\section*{The data}

I have a dimensionless quantity $Y(g)$ that depends on a dimensionless coupling $g$. I know the first six coefficients of its asymptotic expansion $Y(g)\sim\sum_n a_n g^n$ for $g\to0^+$, and one value at finite coupling. All seven numbers are made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{c|cccccc}
$n$ & 0 & 1 & 2 & 3 & 4 & 5\\ \hline
$a_n$ & $0.8012$ & $-0.4195$ & $0.3679$ & $-0.4496$ & $0.7101$ & $-1.363$
\end{tabular}
\end{center}

Each coefficient has a relative standard uncertainty $\epsilon=0.002$, rounding included. The direct value is $y=0.448$ at $g_*=2$, with standard uncertainty $\sigma_y=0.001$. I take the seven errors to be independent with zero mean, and I propagate them to first order throughout.

I want the parameters of a zero-dimensional model that produces these coefficients, the value $Y(g_*)$ that follows from them, and a limit on the amplitude of one term of assumed form that leaves no trace in the series. The step from coefficients to a function needs a uniqueness theorem, so I set that up before fitting.

\section*{The model and its series}

The model has a real field $\phi$ with $M$ components, coupled to one complex field $\chi$:
\begin{equation}
f(g)=A\int\frac{d^M\phi}{(2\pi)^{M/2}}\int\frac{d^2\chi}{\pi}\,
\exp\left[-\frac{\phi^2}{2}-|\chi|^2\left(1+\frac{bg\phi^2}{2}\right)\right].
\end{equation}
Here $d^2\chi=d(\mathrm{Re}\,\chi)\,d(\mathrm{Im}\,\chi)$ and $\mathrm{Re}\,g>0$. The normalisation $A>0$, the coupling scale $b>0$ and the number $M$ are unknown. The $\chi$ integral gives $1/(1+bg\phi^2/2)$. With $u=\phi^2/2$ and $\nu=M/2$ the remaining radial integral is
\begin{equation}\label{eq:model}
f(g)=\frac{A}{\Gamma(\nu)}\int_0^\infty\frac{u^{\nu-1}e^{-u}}{1+bgu}\,du .
\end{equation}
I use this as the definition for every real $\nu>0$, so that the fit can tell me whether $2\nu$ is compatible with an integer.

Into \eqref{eq:model} I insert the identity
\begin{equation}
\frac{1}{1+z}=\sum_{n=0}^{N-1}(-z)^n+\frac{(-z)^N}{1+z},\qquad z=bgu .
\end{equation}
Writing $(\nu)_n=\Gamma(n+\nu)/\Gamma(\nu)$, I get $f=\sum_{n<N}a_ng^n+R_N$ with
\begin{equation}\label{eq:coef}
a_n=A\,(-b)^n(\nu)_n ,
\end{equation}
\begin{equation}\label{eq:rem}
R_N(g)=\frac{A\,(-bg)^N}{\Gamma(\nu)}\int_0^\infty\frac{u^{N+\nu-1}e^{-u}}{1+bgu}\,du .
\end{equation}
For $\nu=1$ this is the Euler series $A\sum_n n!\,(-bg)^n$. For every $\nu>0$ the ratio $|a_{n+1}/a_n|=b(n+\nu)$ grows without bound, so the radius of convergence is zero.

\section*{When the coefficients fix the function}

I use the Watson--Nevanlinna--Sokal theorem in this form. Let $f$ be analytic in the disc
\begin{equation}
C_R=\{g:\ \mathrm{Re}(1/g)>1/R\}=\{g:\ |g-R/2|<R/2\},
\end{equation}
which has diameter $R$ and touches the imaginary axis at the origin. Let its remainders obey
\begin{equation}\label{eq:bound}
|R_N(g)|\le K s^N N!\,|g|^N
\end{equation}
for all $N\ge0$ and all $g$ in $C_R$, with positive constants $K$ and $s$ independent of $N$ and $g$. Then the Borel transform
\begin{equation}
B(t)=\sum_{n=0}^\infty\frac{a_n t^n}{n!}
\end{equation}
converges for $|t|<1/s$ and continues analytically to all $t$ at distance less than $1/s$ from the positive real axis. Throughout $C_R$,
\begin{equation}\label{eq:borel}
f(g)=\frac1g\int_0^\infty e^{-t/g}B(t)\,dt ,
\end{equation}
and the integral converges absolutely. Uniqueness follows: two functions that meet the hypotheses with the same $a_n$ have the same $B$ near $t=0$, hence the same $B$ along the positive axis by the identity theorem, hence the same integral \eqref{eq:borel}.

I now check the hypotheses for the model. For $\mathrm{Re}\,g>0$ and $u\ge0$ I have $|1+bgu|\ge1$. The integrand of \eqref{eq:model} is then analytic in $g$ and dominated by $u^{\nu-1}e^{-u}$, so $f$ is analytic in the right half-plane, which contains every $C_R$. The same inequality in \eqref{eq:rem} gives
\begin{equation}\label{eq:first}
|R_N(g)|\le A\,b^N(\nu)_N\,|g|^N=|a_N|\,|g|^N .
\end{equation}
For any $s>b$, one term of a series of positive terms is smaller than the sum:
\begin{equation}
\frac{(\nu)_N}{N!}\left(\frac bs\right)^N<\sum_{n=0}^\infty\frac{(\nu)_n}{n!}\left(\frac bs\right)^n=\left(1-\frac bs\right)^{-\nu}.
\end{equation}
Thus \eqref{eq:bound} holds for every $R$ and every $s>b$, with $K=A(1-b/s)^{-\nu}$.

The binomial series also sums the Borel transform:
\begin{equation}
B(t)=A\,(1+bt)^{-\nu}.
\end{equation}
Its singularity at $t=-1/b$ lies at distance $1/b>1/s$ from the positive axis, as the theorem requires. So $b$ fixes the position of the singularity and $\nu$ its exponent. With $v=bt$ and $x=1/(bg)$, equation \eqref{eq:borel} becomes
\begin{equation}\label{eq:sum}
f(g)=A\,x\,G(x),\qquad
G(x)=\int_0^\infty\frac{e^{-xv}}{(1+v)^{\nu}}\,dv=e^xE_\nu(x),
\end{equation}
where $E_\nu(x)=\int_1^\infty e^{-xw}w^{-\nu}dw$ is the generalised exponential integral.

My inference about $Y$ rests on two premises. (P1) Its coefficients follow \eqref{eq:coef} at all orders, for some $A$, $b$ and $\nu$. (P2) It meets the hypotheses of the theorem in a disc with $R>g_*$. Together they give $Y=f$ in that disc, and in particular at $g_*$.

\section*{Inversion}

By \eqref{eq:coef} the ratios of successive coefficients are linear in the order:
\begin{equation}
r_n=-\frac{a_{n+1}}{a_n}=b\,(n+\nu).
\end{equation}
Three consecutive coefficients $a_m$, $a_{m+1}$, $a_{m+2}$ therefore determine the parameters:
\begin{equation}\label{eq:inv}
b=r_{m+1}-r_m,\qquad \nu=\frac{r_m}{b}-m,\qquad A=\frac{|a_m|}{b^m(\nu)_m}.
\end{equation}
For $m=0$ the solution has positive $A$, $b$ and $\nu$ if $a_0>0$, $a_1<0$ and $a_0a_2>a_1^2$. My data meet these conditions. They give $r_0=0.5236$ and $r_1=0.8770$, and for the upper triple $r_3=1.5794$ and $r_4=1.9194$.

\section*{How the errors reach the parameters}

Let $e_j=\delta a_{m+j}/a_{m+j}$ for $j=0,1,2$, and put $p=m+\nu$. The ratios change by
\begin{equation}
\delta r_m=bp\,(e_1-e_0),\qquad \delta r_{m+1}=b(p+1)(e_2-e_1).
\end{equation}
Their difference is $\delta b$. From $p=r_m/b$ I have $\delta\nu=p\,(e_1-e_0-\delta b/b)$. Collecting terms,
\begin{equation}\label{eq:db}
\frac{\delta b}{b}=p\,e_0-(2p+1)\,e_1+(p+1)\,e_2 ,
\end{equation}
\begin{equation}\label{eq:dnu}
\delta\nu=-p(p+1)\,(e_0-2e_1+e_2).
\end{equation}
A common relative error in the three coefficients cancels from both expressions and goes into $A$. For independent errors of size $\epsilon$ the variances add:
\begin{equation}\label{eq:sig}
\frac{\sigma_b}{b}=\epsilon\sqrt{6p^2+6p+2},\qquad \sigma_\nu=\sqrt6\,p(p+1)\,\epsilon .
\end{equation}
The covariance of $\delta b/b$ and $\delta\nu$ is $-3p(p+1)(2p+1)\epsilon^2$, so their correlation coefficient is
\begin{equation}
\rho_{b\nu}=-\left[1+\frac{1}{3(2p+1)^2}\right]^{-1/2}.
\end{equation}

At fixed relative accuracy of the data, the error of $b$ grows linearly with the order at large $m$, and the error of $\nu$ quadratically. The lowest triple is thus the best of the consecutive triples. I evaluate two that share no data, each with its own fitted $p$:

\begin{center}
\begin{tabular}{c|cccc}
triple & $b$ & $\sigma_b$ & $\nu$ & $\sigma_\nu$\\ \hline
$a_0,a_1,a_2$ & 0.3534 & 0.0035 & 1.482 & 0.018\\
$a_3,a_4,a_5$ & 0.3400 & 0.0086 & 1.64 & 0.13
\end{tabular}
\end{center}

The two values of $b$ differ by 1.4 combined standard deviations, and those of $\nu$ by 1.3. I adopt the first row, for which $A=a_0=0.8012\pm0.0016$ and $\rho_{b\nu}=-0.990$. The Borel singularity is at $t=-1/b=-2.830\pm0.028$. Choosing $s=2b$, I have an explicit pair of constants for \eqref{eq:bound}: $s=0.707$ and $K=2.24$.

The number of components is $M=2\nu=2.963\pm0.036$. This lies 1.0 standard deviations from 3, and more than ten from both 4 and the Euler case $M=2$. If I add the premise that $M$ is an integer, I take $M=3$, and the two outermost coefficients give
\begin{equation}
b=\left[\frac{|a_5|}{a_0\,(3/2)_5}\right]^{1/5},\qquad \frac{\sigma_b}{b}=\frac{\sqrt2\,\epsilon}{5},
\end{equation}
that is, $b=0.3498\pm0.0002$. Below I keep the three-parameter values from the first triple, so that $a_3$, $a_4$, $a_5$ and $y$ remain independent checks.

\section*{How the errors reach a prediction}

Let $Q$ be any prediction proportional to $A$, with sensitivities $L_b=\partial\ln|Q|/\partial\ln b$ and $L_\nu=\partial\ln|Q|/\partial\nu$. Then $\delta Q/Q=e_0+L_b\,\delta b/b+L_\nu\,\delta\nu$. Inserting \eqref{eq:db} and \eqref{eq:dnu} with $p=\nu$ expresses this through the independent errors, $\delta Q/Q=w_0e_0+w_1e_1+w_2e_2$, where
\begin{equation}\label{eq:w}
\begin{aligned}
w_0&=1+\nu L_b-\nu(\nu+1)L_\nu ,\\
w_1&=-(2\nu+1)L_b+2\nu(\nu+1)L_\nu ,\\
w_2&=(\nu+1)L_b-\nu(\nu+1)L_\nu .
\end{aligned}
\end{equation}
The weights sum to one, and
\begin{equation}\label{eq:sq}
\frac{\sigma_Q}{|Q|}=\epsilon\sqrt{w_0^2+w_1^2+w_2^2}.
\end{equation}
The correlations among $A$, $b$ and $\nu$ are contained in this result.

I apply it first to the coefficients I held back. For $Q=a_n$, equation \eqref{eq:coef} gives $L_b=n$ and $L_\nu=\sum_{k=0}^{n-1}1/(\nu+k)$. The residual $\Delta_n=\ln(a_n^{\rm data}/a_n^{\rm pred})$ also contains the error of the datum itself, so its standard deviation is $\sigma_n=\epsilon\,(1+w_0^2+w_1^2+w_2^2)^{1/2}$.

\begin{center}
\begin{tabular}{c|cccc}
$n$ & predicted & datum & $\sigma_n$ & $\Delta_n/\sigma_n$\\ \hline
3 & $-0.4527$ & $-0.4496$ & 0.0065 & $-1.05$\\
4 & $0.7169$ & $0.7101$ & 0.0120 & $-0.80$\\
5 & $-1.389$ & $-1.363$ & 0.0185 & $-1.02$
\end{tabular}
\end{center}

The three residuals are correlated, since they share $e_0$, $e_1$ and $e_2$. Each is within two standard deviations of zero, so (P1) passes at the orders I can test.

\section*{The value at finite coupling}

For $g>0$, equation \eqref{eq:rem} shows that $R_N$ has the sign $(-1)^N$. Consecutive partial sums therefore bracket $f$, in an interval of width $|a_N|g^N$, and successive widths are in the ratio $bg(N+\nu)$. At $g_*$ the first of these ratios is already $bg_*\nu=1.047$, which exceeds one, and the later ones are larger. The narrowest bracket is the one with $N=0$, namely $0<f(g_*)<a_0$.

To do better I use the Borel sum \eqref{eq:sum}, at $x=1.4148$. For its sensitivity to $b$, an integration by parts gives
\begin{equation}
G-G'=\int_0^\infty e^{-xv}(1+v)^{1-\nu}dv=\frac{1+(1-\nu)G}{x}.
\end{equation}
Since $x\propto1/b$, I have $L_b=-1-xG'/G$. Eliminating $G'$, and differentiating under the integral for $L_\nu$, I find
\begin{equation}
L_b=\frac1G-x-\nu,\qquad
L_\nu=-\frac1G\int_0^\infty\frac{e^{-xv}\ln(1+v)}{(1+v)^\nu}\,dv .
\end{equation}
At the fitted parameters $L_b=-0.374$ and $L_\nu=-0.324$. The weights \eqref{eq:w} are $w_0=1.639$, $w_1=-0.904$ and $w_2=0.265$, and with \eqref{eq:sq}
\begin{equation}\label{eq:result}
f(g_*)=0.4494\pm0.0017.
\end{equation}
The relative uncertainty is 1.89 times that of a single coefficient. Treating $A$, $b$ and $\nu$ as independent would give the larger factor 3.59. The sensitivities $L_b$ and $L_\nu$ have the same sign while the errors of $b$ and $\nu$ are anticorrelated, so those two contributions partly cancel.

How much more do $a_0$, $a_1$ and $a_2$ tell me through the Borel sum than through their partial sums? I plot both against $g$, with $f$ at the fitted $A=0.8012$, $b=0.3534$ and $\nu=1.482$. The partial sums bracket $f$ closely at small $g$ but have spread to between $-0.04$ and $1.43$ at $g_*=2$, whereas the Borel sum falls smoothly and passes within $0.0014$ of the direct value $y$, which did not enter the fit.

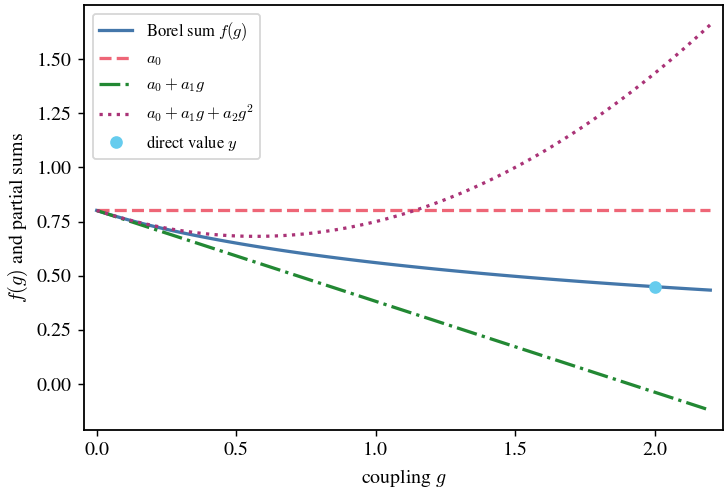

\section*{A term the series cannot see}

To test (P2) I widen the model to
\begin{equation}
Y(g)=f(g)+C\,e^{-c/g},
\end{equation}
with an unknown amplitude $C$ and an assumed model parameter $c=1$. The added term has zero asymptotic coefficients for $g\to0^+$, so (P1) holds for every $C$, and no number of coefficients can determine $C$.

On the positive axis this term even obeys a bound of the form \eqref{eq:bound}. For $N\ge1$ the maximum of $g^{-N}e^{-c/g}$ lies at $g=c/N$, and $e^N\ge N^N/N!$, so
\begin{equation}
e^{-c/g}\le\left(\frac{N}{ec}\right)^Ng^N\le c^{-N}N!\,g^N .
\end{equation}
A remainder bound on the real axis is therefore not enough for uniqueness.

The disc excludes the term. Take $1/g=\lambda+i\eta$ with fixed $\lambda>1/R$ and let $\eta\to\infty$. Then $g$ tends to zero along a circle inside $C_R$, while $|e^{-c/g}|=e^{-c\lambda}$ stays constant. By \eqref{eq:first} the remainder $R_1$ of $f$ tends to zero on this path, so the remainder of $Y$ tends in modulus to $|C|e^{-c\lambda}$. This contradicts \eqref{eq:bound} for $N=1$ unless $C=0$. Within the widened model, (P2) is thus equivalent to $C=0$.

The direct value measures $C$. Its error is independent of the error $\sigma_f$ in \eqref{eq:result}, so
\begin{equation}
C=e^{c/g_*}\,[\,y-f(g_*)\,],\qquad \sigma_C=e^{c/g_*}\sqrt{\sigma_y^2+\sigma_f^2}.
\end{equation}
I obtain $C=-0.0022\pm0.0033$. The ratio $|C|/\sigma_C=0.69$ does not depend on the assumed $c$, and it is below one: the direct value agrees with the Borel sum that (P1) and (P2) select. The coefficients contribute a fraction 0.74 of the variance of $C$, so making $y$ arbitrarily precise would lower $\sigma_C$ to 0.0028, and a tighter limit at this coupling needs a smaller $\sigma_f$.